# Does every thermal exciton emit the same 0–1 line?

For a disorder-free J-aggregate, the photoluminescence ratio rule reads

$$R=\frac{I_{0-0}}{I_{0-1}}=\frac{N_{\rm coh}}{S},\qquad N_{\rm coh}\simeq\sqrt{\frac{4\pi J_c}{k_BT}} .$$

It assumes that every thermally occupied exciton state has the same 0–1 strength, $S$. Here that assumption is dropped.

## Model and conventions

Take a ring of $N\gg N_{\rm coh}$ molecules with parallel, equal transition dipoles and Hamiltonian

$$H=H_{\rm ex}+\hbar\omega\sum_n b_n^\dagger b_n+\hbar\omega\sqrt S\sum_n(b_n^\dagger+b_n)|n\rangle\langle n| ,$$

$$H_{\rm ex}=-J_c\sum_n\big(|n\rangle\langle n{+}1|+|n{+}1\rangle\langle n|\big),\qquad J_c>0 .$$

The exciton energy above the band bottom $E_0$ is $\varepsilon_k=2J_c(1-\cos k)$. $I$ denotes line strength in units of one molecule's electronic strength, with the photon-energy factor divided out. We work to lowest order in the Huang–Rhys factor $S$, with $4J_c<\hbar\omega$ and no thermally excited vibrations.

## Where the assumption enters

The 0–0 strength of an exciton state $\sum_n c_n|n\rangle$ is $|\sum_n c_n|^2$. This is $N$ for $k=0$ and zero for every other $k$. The Boltzmann average is therefore

$$I_{0-0}=\frac{N}{\sum_k e^{-\varepsilon_k/k_BT}}\equiv N_{\rm coh}.$$

For $k_BT\ll J_c$, setting $\varepsilon_k\simeq J_ck^2$ and integrating over $k$ gives the square root above.

For 0–1, first-order perturbation theory adds to a state of energy $E_k$ a part with one quantum on molecule $m$:

$$|\phi_m\rangle=\hbar\omega\sqrt S\,c_m\,(E_k-\hbar\omega-H_{\rm ex})^{-1}|m\rangle .$$

The emission amplitude is $\sum_n\langle n|\phi_m\rangle$. The uniform vector is an eigenvector of $H_{\rm ex}$ with energy $E_0$, so the amplitude equals $-\sqrt S\,c_m/(1-\varepsilon_k/\hbar\omega)$. Squaring, and summing over $m$ with $\sum_m|c_m|^2=1$, gives

$$I_{0-1}(k)=\frac{S}{(1-\varepsilon_k/\hbar\omega)^2}.$$

The simple rule sets $\varepsilon_k/\hbar\omega$ to zero here.

## The first correction

Expanding to first order gives $I_{0-1}\simeq S(1+2\langle\varepsilon\rangle/\hbar\omega)$. In the parabolic band $\langle\varepsilon\rangle=k_BT/2$, so

$$\boxed{R\simeq\frac{N_{\rm coh}}{S}\left(1-\frac{k_BT}{\hbar\omega}\right)}$$

Hotter excitons emit more strongly into 0–1, which lowers the ratio. At this order the fractional correction depends on neither $J_c$ nor $S$.

## Size in an anthracene-type model crystal

Represent the crystal by one such chain at 100 K, with assumed values $J_c=$ 25 meV and $\hbar\omega=$ 170 meV. The results belong to this model, not to measured anthracene.

| Quantity | Value |
|---|---|
| First correction, $k_BT/\hbar\omega$ | 5.1 % |
| Reduction of $R$, full cosine band and full $I_{0-1}(k)$ | 5.8 % |
| $N_{\rm coh}$, full cosine band | 5.90 |
| $SR$, the length the simple rule would report | 5.55 |

The first correction is thus somewhat smaller than the full reduction. To extract a coherence length from a measured ratio under these premises, use

$$N_{\rm coh}\simeq SR\left(1+\frac{k_BT}{\hbar\omega}\right).$$

Temperature is varied in the plot of the reduction of $R$ below $N_{\rm coh}/S$, with $J_c=$ 25 meV and $\hbar\omega=$ 170 meV held fixed. The first correction stays close to the full reduction in the cold crystal and falls increasingly short of it on warming.

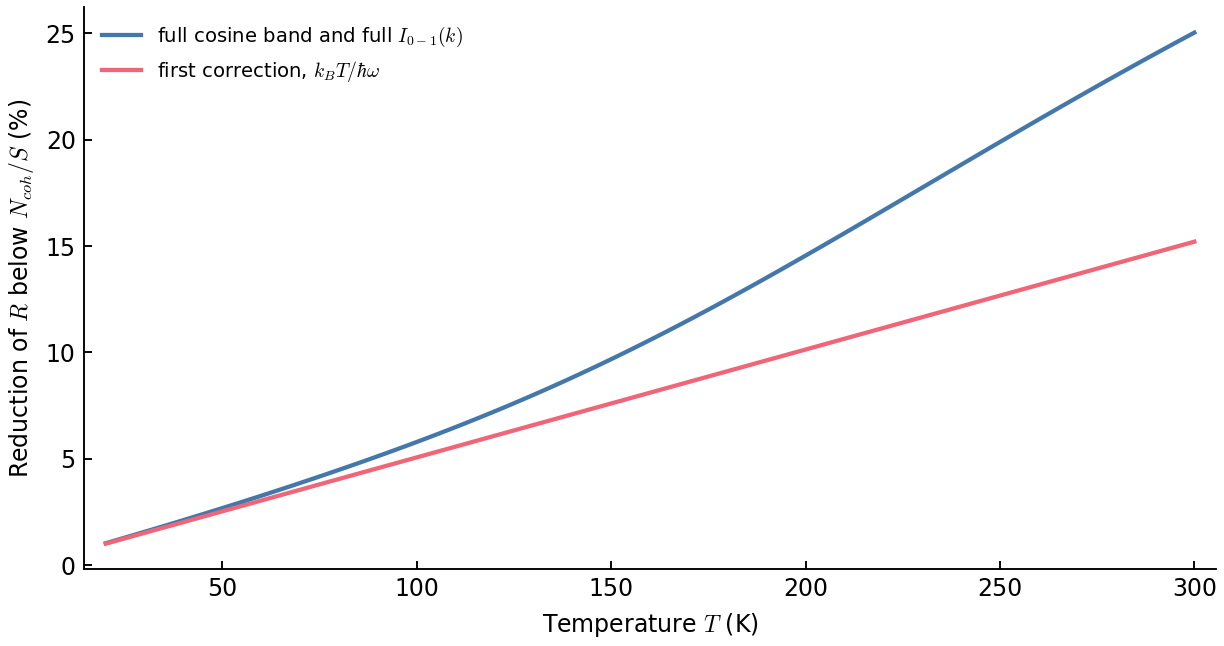

